# The hyperfine difference $D_{21}=8E(2s)-E(1s)$

## Statement

A hydrogen-like atom has one electron, of mass $m$ and charge $-e$, bound to a nucleus of charge $Ze$, spin $I\ge\frac12$ and magnetic moment $\boldsymbol\mu=\mu\,\mathbf I/I$. Each $ns$ level splits into two levels of total angular momentum $F=I\pm\frac12$. The hyperfine interval $E(ns)$ is the energy of $F=I+\frac12$ minus that of $F=I-\frac12$.

The units are Heaviside–Lorentz units with $\hbar=c=1$, so that $e^2=4\pi\alpha$. Three abbreviations are used:

$$\xi=Z\alpha,\qquad \gamma=\sqrt{1-\xi^2},\qquad N=\sqrt{2+2\gamma}.$$

With the proton mass $m_p$ and the nuclear magneton $\mu_N=e/2m_p$, the Fermi energy is

$$E_F=\frac{e\mu\,m^2\xi^3}{3\pi}\,\frac{2I+1}{I}=\frac23\,\alpha\,\xi^3\,\frac{m^2}{m_p}\,\frac{\mu}{\mu_N}\,\frac{2I+1}{I}. \tag{1}$$

**Result.** Every hyperfine term that is $\delta^3(\mathbf r)$ times a state-independent coefficient, evaluated to first order with Schrödinger wave functions, cancels in $D_{21}=8E(2s)-E(1s)$. Under the premises below, what remains is

$$D_{21}=E_F\,\xi^2\left[\frac58+\frac{177}{128}\,\xi^2+\frac{\alpha}{\pi}\left(\frac{16}{3}\ln2-7\right)\ln\xi+\dots\right]+\left(\ln2+\frac3{16}\right)\xi^2\,\Delta E_{\rm nucl}(1s). \tag{2}$$

Here $\Delta E_{\rm nucl}(1s)$ is the leading shift of the $1s$ interval by nuclear structure. The dots stand for higher terms of the Dirac series and for the radiative terms that premise 3 leaves undetermined, among them a term $C\alpha/\pi$ with a constant $C$ and no logarithm.

**Premises.**

1. The nucleus is static (infinitely heavy). Apart from its structure terms it is a point charge and a point dipole, and its magnetic field is treated to first order.
2. The electron obeys the Dirac equation in the potential $V=-\xi/r$. The closed forms require $\xi<\sqrt3/2$, and the series are expansions for $\xi\ll1$.
3. The quantised radiation field is treated to order $\alpha$, for a nonrelativistic electron, in the electric-dipole approximation, with photon energies cut off at $m$. The self-energy of the free electron is absorbed in $m$. The logarithmic approximation is made: inside a logarithm, each excitation energy is replaced by the atomic scale $m\xi^2$.
4. The leading effect of nuclear structure is a state-independent operator confined to distances of the order of the nuclear radius. It is taken to first order and in the limit of small radius, in which the Dirac functions are replaced by their leading powers of $r$.

The relativistic, radiative and nuclear corrections are added, and their products are dropped.

## Proof

### 1. The interval as a radial integral

With $\mathbf n=\mathbf r/r$, the Pauli matrices $\boldsymbol\sigma$ and a constant unit spinor $\chi$, a Dirac $s$ state of energy $m\varepsilon$ is

$$\Psi=\frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix}P(r)\,\chi\\-iQ(r)\,\boldsymbol\sigma\!\cdot\!\mathbf n\,\chi\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1 .$$

The real functions $P$ and $Q$ satisfy the radial Dirac equations

$$P'-\frac Pr=\left(m\varepsilon+m+\frac\xi r\right)Q,\qquad Q'+\frac Qr=-\left(m\varepsilon-m+\frac\xi r\right)P. \tag{3}$$

The nuclear dipole has the vector potential $\mathbf A=\boldsymbol\mu\times\mathbf n/(4\pi r^2)$. It adds $e\,\boldsymbol\alpha\cdot\mathbf A$ to the Hamiltonian, where the Dirac matrices $\boldsymbol\alpha$ have $\boldsymbol\sigma$ in both off-diagonal blocks. The identity $i[\boldsymbol\sigma\cdot\mathbf n,\boldsymbol\sigma\cdot\mathbf A]=-2\,\boldsymbol\sigma\cdot(\mathbf n\times\mathbf A)$ gives

$$\Psi^\dagger\,\boldsymbol\alpha\!\cdot\!\mathbf A\,\Psi=-\frac{2PQ}{4\pi r^2}\,\chi^\dagger\,\boldsymbol\sigma\!\cdot\!(\mathbf n\times\mathbf A)\,\chi .$$

The average of $\mathbf n\times(\boldsymbol\mu\times\mathbf n)$ over directions is $\frac23\boldsymbol\mu$. Integration over space therefore leaves the spin operator

$$H_{\rm hfs}=-\frac{e}{3\pi}\,\boldsymbol\sigma\!\cdot\!\boldsymbol\mu\int_0^\infty\frac{PQ}{r^2}\,dr. \tag{4}$$

The operator $\boldsymbol\sigma\cdot\mathbf I$ has the eigenvalue $F(F+1)-I(I+1)-\frac34$. This is $I$ for $F=I+\frac12$ and $-(I+1)$ for $F=I-\frac12$, so the two values of $\boldsymbol\sigma\cdot\boldsymbol\mu$ differ by $\mu(2I+1)/I$. With (1),

$$E(ns)=-\frac{E_F}{m^2\xi^3}\int_0^\infty\frac{PQ}{r^2}\,dr. \tag{5}$$

### 2. Contact terms cancel

In the nonrelativistic limit the bracket in the first of equations (3) becomes $2m$. In terms of the real Schrödinger function $\psi_n$ one then has $P=\sqrt{4\pi}\,r\psi_n$ and $Q=\sqrt{4\pi}\,r\psi_n'/2m$, and

$$\int_0^\infty\frac{PQ}{r^2}\,dr=\frac{2\pi}{m}\int_0^\infty\psi_n\psi_n'\,dr=-\frac\pi m\,\psi_n(0)^2 .$$

Equation (4) becomes the expectation value of the Fermi contact interaction

$$W=w\,\delta^3(\mathbf r),\qquad w=\frac{e}{3m}\,\boldsymbol\sigma\!\cdot\!\boldsymbol\mu , \tag{6}$$

where $w$ is a number for each $F$. The Coulomb $s$ states have

$$\psi_n(0)^2=\frac{(m\xi)^3}{\pi n^3},$$

so (6) gives $E(ns)=E_F/n^3$.

In first-order perturbation theory, any other term $w'\delta^3(\mathbf r)$ with $w'$ independent of $n$ also contributes in proportion to $\psi_n(0)^2$. Since $8\psi_2(0)^2-\psi_1(0)^2=0$, this contribution drops out of $D_{21}$. This proves the first part of the result. In particular, Schwinger's anomalous magnetic moment, which multiplies (6) by $1+\alpha/2\pi$, gives no term of order $\alpha E_F$ in $D_{21}$.

### 3. The Dirac functions of $1s$ and $2s$

In steps 3 to 5 the unit of mass is chosen so that $m=1$. Put $\lambda=\sqrt{1-\varepsilon^2}$, $\nu=\xi/\lambda$ and $\rho=2\lambda r$, and write

$$P=B\sqrt{1+\varepsilon}\;\rho^\gamma e^{-\rho/2}f_+(\rho),\qquad Q=-B\sqrt{1-\varepsilon}\;\rho^\gamma e^{-\rho/2}f_-(\rho). \tag{7}$$

Equations (3) turn into

$$2\rho f_+'+(2\gamma-2-\rho)f_+=-\left[\rho+2\nu(1-\varepsilon)\right]f_-,$$

$$2\rho f_-'+(2\gamma+2-\rho)f_-=-\left[\rho-2\nu(1+\varepsilon)\right]f_+ .$$

The nodeless solution, $1s$, is

$$\varepsilon=\gamma,\qquad \nu=1,\qquad f_+=f_-=1 .$$

The solution with one node in $P$, $2s$, is

$$\varepsilon=\frac N2,\qquad \nu=N,\qquad f_+=N-\frac{\rho}{N-1},\qquad f_-=N+2-\frac{\rho}{N-1}.$$

Both are verified by comparing powers of $\rho$, for $2s$ with the help of $2\gamma=N^2-2$.

The integrals needed follow from one property of the gamma function. The normalised weight $\rho^{t-1}e^{-\rho}/\Gamma(t)$ has mean $t$ and variance $t$. The average of a product of two linear functions of $\rho$ is therefore the product of their values at $\rho=t$, plus $t$ times the product of their slopes.

For the normalisation, $t=2\gamma+1=N^2-1$. In the $2s$ state the values of $f_\pm$ at $\rho=t$ are $\mp1$, so both $f_+^2$ and $f_-^2$ have the average

$$1+\frac{N+1}{N-1}=\frac{2N}{N-1}.$$

In the $1s$ state both averages are 1. The norm is $B^2\,\Gamma(2\gamma+1)/\lambda$ times this average, which fixes

$$B_1^2=\frac{\xi}{\Gamma(2\gamma+1)},\qquad B_2^2=\frac{\xi\,(N-1)}{2N^2\,\Gamma(2\gamma+1)}. \tag{8}$$

### 4. The relativistic terms

Inserting (7) in the integral of (5) gives

$$-\int_0^\infty\frac{PQ}{r^2}\,dr=2\lambda^2B^2\int_0^\infty\rho^{2\gamma-2}e^{-\rho}f_+f_-\,d\rho .$$

The integral converges at the origin for $\gamma>\frac12$, which is the condition $\xi<\sqrt3/2$ of premise 2. Now $t=2\gamma-1=N^2-3$. The average of $f_+f_-$ is 1 for $1s$, and for $2s$ it is

$$\frac{(3-N)(N+1)+N^2-3}{(N-1)^2}=\frac{2N}{(N-1)^2}.$$

With (8) and $\Gamma(2\gamma+1)=2\gamma(2\gamma-1)\Gamma(2\gamma-1)$, the two intervals are

$$E(1s)=\frac{E_F}{\gamma(2\gamma-1)},\qquad E(2s)=\frac{E_F}{\gamma(2\gamma-1)\,N^3(N-1)} .$$

Their weighted difference is

$$D_{21}^{\rm Dirac}=\frac{E_F}{\gamma(2\gamma-1)}\left[\frac{8}{N^3(N-1)}-1\right]. \tag{9}$$

For the expansion put $N=2-d$. From $\gamma=1-\frac12\xi^2-\frac18\xi^4-\dots$ one finds $d=\frac14\xi^2+\frac5{64}\xi^4+\dots$, and hence

$$\frac{N^3(N-1)}{8}=1-\frac52d+\frac94d^2-\dots=1-\frac58\xi^2-\frac7{128}\xi^4+\dots$$

The bracket in (9) is thus $\frac58\xi^2+\frac{57}{128}\xi^4+\dots$, and the factor before it is $E_F(1+\frac32\xi^2+\dots)$. Because $\frac{57}{128}+\frac32\cdot\frac58=\frac{177}{128}$,

$$D_{21}^{\rm Dirac}=E_F\,\xi^2\left[\frac58+\frac{177}{128}\,\xi^2+O(\xi^4)\right]. \tag{10}$$

### 5. The leading nuclear term

As $r\to0$, the functions (7) of both states take the form

$$P\to a_n r^\gamma,\qquad Q\to-\sqrt{\frac{1-\gamma}{1+\gamma}}\;a_n r^\gamma .$$

For $1s$ the ratio $Q/P$ is read off directly. For $2s$ it is $-\sqrt{(2-N)/(2+N)}\,(N+2)/N=-\sqrt{4-N^2}/N$, which has the same value because $N^2=2+2\gamma$.

Near the nucleus the two states therefore differ by the constant factor $a_2/a_1$. The first-order shift of premise 4 is bilinear in the wave function, so $\Delta E_{\rm nucl}(ns)$ equals $a_n^2$ times a coefficient common to both states. Equations (7) and (8) give

$$a_1^2=\frac{\xi\,(2\xi)^{2\gamma}}{\Gamma(2\gamma+1)}\,\frac{N^2}{2},\qquad a_2^2=\frac{\xi\,(2\xi)^{2\gamma}}{\Gamma(2\gamma+1)}\,\frac{(N-1)(N+2)}{4N^{2\gamma}} .$$

The common coefficient, which contains the nuclear structure, drops out of the ratio:

$$\frac{8\,\Delta E_{\rm nucl}(2s)}{\Delta E_{\rm nucl}(1s)}=\frac{8a_2^2}{a_1^2}=\frac{4(N-1)(N+2)}{N^{N^2}} .$$

To order $\xi^2$ one has $N=2-\frac14\xi^2$ and $N^2=4-\xi^2$. The logarithm of the ratio is then

$$2\ln4-\frac{\xi^2}{4}-\frac{\xi^2}{16}-(4-\xi^2)\left(\ln2-\frac{\xi^2}{8}\right)=\left(\ln2+\frac3{16}\right)\xi^2+O(\xi^4).$$

Exponentiating and subtracting 1 gives

$$D_{21}^{\rm nucl}=\left[\left(\ln2+\frac3{16}\right)\xi^2+O(\xi^4)\right]\Delta E_{\rm nucl}(1s). \tag{11}$$

The term of order $\xi^0$ is absent, in agreement with step 2.

### 6. The logarithm of the self-energy

Restore $m$, and let $H=p^2/2m+U$ with $U=V+W$. The orbital and spin-dipole parts of the magnetic interaction are spatial tensors of rank 1 and 2. The self-energy is rotationally invariant, so to first order these parts do not contribute in an $s$ state.

Let $|j\rangle$ be the eigenstates of $H$, and $\Delta_j$ their energies measured from that of the state $|n\rangle$ considered. In the dipole approximation the electron couples to the radiation field through $(e/m)\,\mathbf p\cdot\mathbf A_{\rm rad}$; the term in $A_{\rm rad}^2$ shifts all levels equally. A photon mode of energy $k$ carries the measure $d^3k/[(2\pi)^3\,2k]$. The sum over its polarisations, averaged over directions, gives $\frac23|\langle j|\mathbf p|n\rangle|^2$. Second-order perturbation theory then yields

$$\delta E=-\frac{2\alpha}{3\pi m^2}\sum_j|\langle j|\mathbf p|n\rangle|^2\int_0^m\frac{k\,dk}{k+\Delta_j},$$

with the principal value taken where $\Delta_j<0$.

The free-electron self-energy is the same expression with $\Delta_j=0$. Subtracting it replaces $-k/(k+\Delta_j)$ by $\Delta_j/(k+\Delta_j)$, whose integral is $\Delta_j\ln|1+m/\Delta_j|$. By premise 3 this logarithm is replaced by $\ln\xi^{-2}$. A numerical factor in the cutoff or in the scale $m\xi^2$ would add a constant to the logarithm and so belongs to $C$.

The remaining sum follows from completeness:

$$\sum_j|\langle j|\mathbf p|n\rangle|^2\Delta_j=\frac12\sum_{i=1}^3\langle n|[p_i,[H,p_i]]|n\rangle=\frac12\langle n|\nabla^2U|n\rangle .$$

The logarithmic shift is therefore

$$\delta E=\frac{\alpha}{3\pi m^2}\,\ln\xi^{-2}\;\langle n|\nabla^2V+\nabla^2W|n\rangle ,\qquad \nabla^2V=4\pi\xi\,\delta^3(\mathbf r). \tag{12}$$

The part of (12) without $W$ is the same for both values of $F$ and drops out of the interval. To first order in $W$ the state is $\psi_n+G_nW\psi_n$. Here

$$G_n=\sum_{j\ne n}\frac{|\psi_j\rangle\langle\psi_j|}{\mathcal E_n-\mathcal E_j}$$

is the reduced Green function, summed over the discrete and continuous Coulomb $s$ states of energies $\mathcal E_j$. The part of the expectation value in (12) that is linear in $W$ is

$$\langle\psi_n|\nabla^2W|\psi_n\rangle+2\langle\psi_n|\nabla^2V\,G_nW|\psi_n\rangle .$$

Call the contributions of these two terms to the interval $X_n$ and $Y_n$.

### 7. The two matrix elements

For a point interaction $X_n$ and $Y_n$ diverge. To define them, spread $W$ over a sphere of small radius $s$, replacing $\delta^3(\mathbf r)$ in (6) by $\delta(r-s)/4\pi s^2$. The limit $s\to0$ is taken after the difference between the states has been formed.

From here on $r$ and $s$ are measured in units of the Bohr radius $1/m\xi$. Write $\psi_n=\psi_n(0)\,u_n(r)$, with

$$u_1=e^{-r},\qquad u_2=\left(1-\frac r2\right)e^{-r/2},$$

and write the Green function with one point at the origin as $G_n(\mathbf r,0)=m^2\xi\,g_n(r)$. By step 2, the two values of $w\,\psi_n(0)^2$ differ by $E_F/n^3$. Two integrations by parts in $X_n$, and the delta function $\nabla^2V$ in $Y_n$, give

$$X_n=(m\xi)^2\frac{E_F}{n^3}\left[\nabla^2u_n^2\right]_{r=s},\qquad Y_n=(m\xi)^2\frac{E_F}{n^3}\,8\pi\,u_n(s)\,g_n(s).$$

**The first element.** The expansions $u_1^2=1-2r+2r^2+\dots$ and $u_2^2=1-2r+\frac74r^2+\dots$ give

$$\nabla^2u_1^2=-\frac4r+12+O(r),\qquad \nabla^2u_2^2=-\frac4r+\frac{21}2+O(r).$$

The singular terms are equal and cancel, leaving

$$8X_2-X_1=-\frac32\,(m\xi)^2E_F. \tag{13}$$

**The second element.** By its definition and by completeness, $g_n$ obeys

$$\left(-\frac1{2n^2}+\frac12\nabla^2+\frac1r\right)g_n=\delta^3(\mathbf r)-\frac{u_n}{\pi n^3},\qquad \int_0^\infty u_n\,g_n\,r^2\,dr=0 .$$

The delta function requires $g_n\to-1/2\pi r$ at the origin. Two decaying solutions with this singularity differ by a multiple of $u_n$, which the orthogonality condition fixes. With Euler's constant $\gamma_{\rm E}$, the solutions are

$$g_1=\frac{e^{-r}}{\pi}\left[\ln2r+\gamma_{\rm E}+r-\frac52-\frac1{2r}\right],$$

$$g_2=\frac{e^{-r/2}}{\pi}\left[\left(1-\frac r2\right)(\ln r+\gamma_{\rm E})-\frac{r^2}{8}+\frac{13r}{8}-\frac34-\frac1{2r}\right].$$

Differentiation confirms the equation for $r>0$. The orthogonality follows from $\int_0^\infty r^le^{-r}dr=l!$ and $\int_0^\infty r^le^{-r}(\ln r+\gamma_{\rm E})\,dr=l!\,(1+\frac12+\dots+\frac1l)$.

Up to terms that vanish with $s$,

$$\pi u_1g_1=-\frac1{2s}+\ln s+\gamma_{\rm E}+\ln2-\frac32,\qquad \pi u_2g_2=-\frac1{2s}+\ln s+\gamma_{\rm E}.$$

The pole and the logarithm of $s$ are the same in both states and cancel, so that

$$8Y_2-Y_1=(12-8\ln2)\,(m\xi)^2E_F. \tag{14}$$

**The sum.** Inserting (13) and (14) in (12), and using $\ln\xi^{-2}=-2\ln\xi$, gives

$$D_{21}^{\rm log}=\frac{\alpha}{3\pi}\,\xi^2E_F\left(\frac{21}{2}-8\ln2\right)\ln\xi^{-2}=E_F\,\xi^2\,\frac\alpha\pi\left(\frac{16}{3}\ln2-7\right)\ln\xi. \tag{15}$$

The sum of (10), (15) and (11) is the result (2).

The self-energy logarithm is the larger correction to the leading term $\frac58\xi^2E_F$ in light atoms, and the Dirac term of order $\xi^4E_F$ overtakes it near $Z$ = 15. The figure shows these three terms and the closed form (9) against $Z$ for a point nucleus, in units of $\xi^2E_F$, so that the nuclear spin and moment drop out. At large $Z$, where $\xi\ll1$ no longer holds, the closed form rises well above the leading term and the curve of (15) is only an extrapolation.

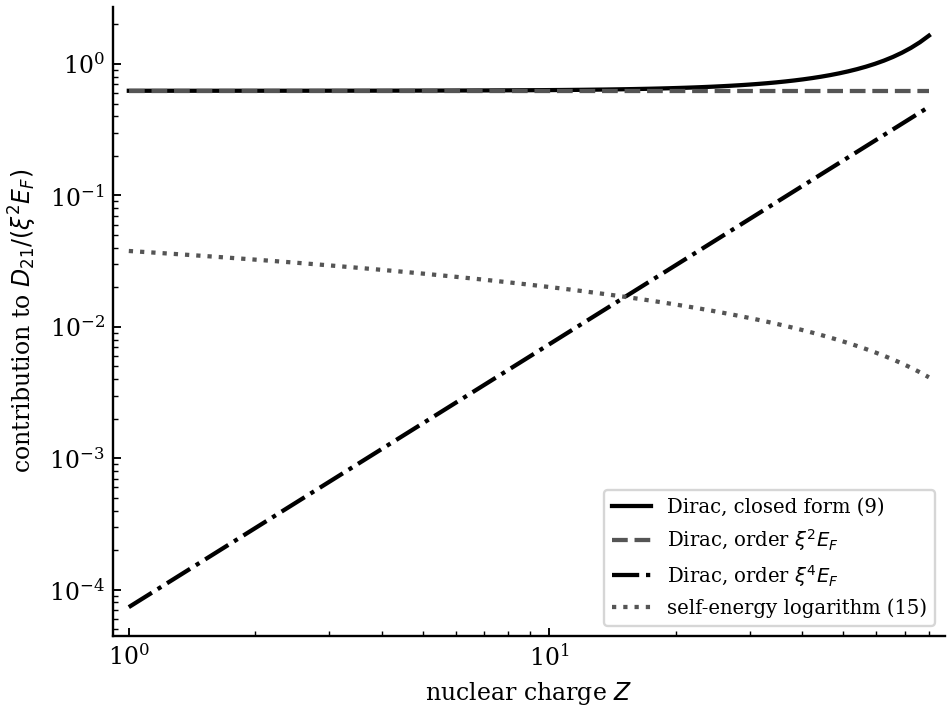

## Corollary: terms quadratic in the nuclear radii

The same two matrix elements give a term beyond the limit of premise 4. Let the nuclear charge and magnetisation be rigid spherical distributions with mean square radii $r_E^2$ and $r_M^2$, small compared with the square of the Bohr radius. At momentum transfer $q$ their form factors are $1-q^2r_E^2/6+\dots$ and $1-q^2r_M^2/6+\dots$. Their terms in $q^2$ change $V$ by $\frac16r_E^2\nabla^2V$ and $W$ by $\frac16r_M^2\nabla^2W$.

These operators enter $D_{21}$ through the combination $\frac16\left[r_E^2(8Y_2-Y_1)+r_M^2(8X_2-X_1)\right]$, which stays finite as $s\to0$. Equations (13) and (14) give the addition to (2)

$$D_{21}^{\rm radii}=E_F\,\xi^2m^2\left[\left(2-\frac43\ln2\right)r_E^2-\frac14\,r_M^2\right]. \tag{16}$$

## Numerical illustration: a model of deuterium

Take a static nucleus with $Z$ = 1, an assumed spin $I$ = 1 and an assumed magnetic moment of 0.86 $\mu_N$. For its structure take an assumed shift $\Delta E_{\rm nucl}(1s)$ of 30 kHz and assumed radii $r_E=r_M$ = 2 fm. The values below are those of this model, with energies divided by Planck's constant.

Equation (1) gives $E_F$ = 328.2 MHz. The anomalous moment adds $(\alpha/2\pi)E_F$ = 381 kHz to the $1s$ interval. Both are contact terms and cancel in $D_{21}$, whose scale is $\xi^2E_F$ = 17.48 kHz.

| Term | Equation | Contribution to $D_{21}$ (Hz) |
|---|---|---|
| Dirac, order $\xi^2E_F$ | (10) | 10923.6 |
| Dirac, order $\xi^4E_F$ | (10) | 1.3 |
| Self-energy logarithm | (15) | 659.8 |
| Leading nuclear term | (11) | 1.4 |
| Nuclear radii | (16) | 0.4 |

The derived terms add up to $D_{21}$ = 11.6 kHz. The sum leaves out the term with the undetermined constant $C$, which contributes $C$ times 40.6 Hz.

The nuclear shift of 30 kHz in the $1s$ interval is multiplied by $(\ln2+\frac3{16})\xi^2$ = 4.69 × 10⁻⁵ and enters $D_{21}$ as 1.41 Hz. In the model's $1s$ interval this shift is larger than the whole scale $\xi^2E_F$, whereas in $D_{21}$ it is less than a hundredth of the self-energy logarithm.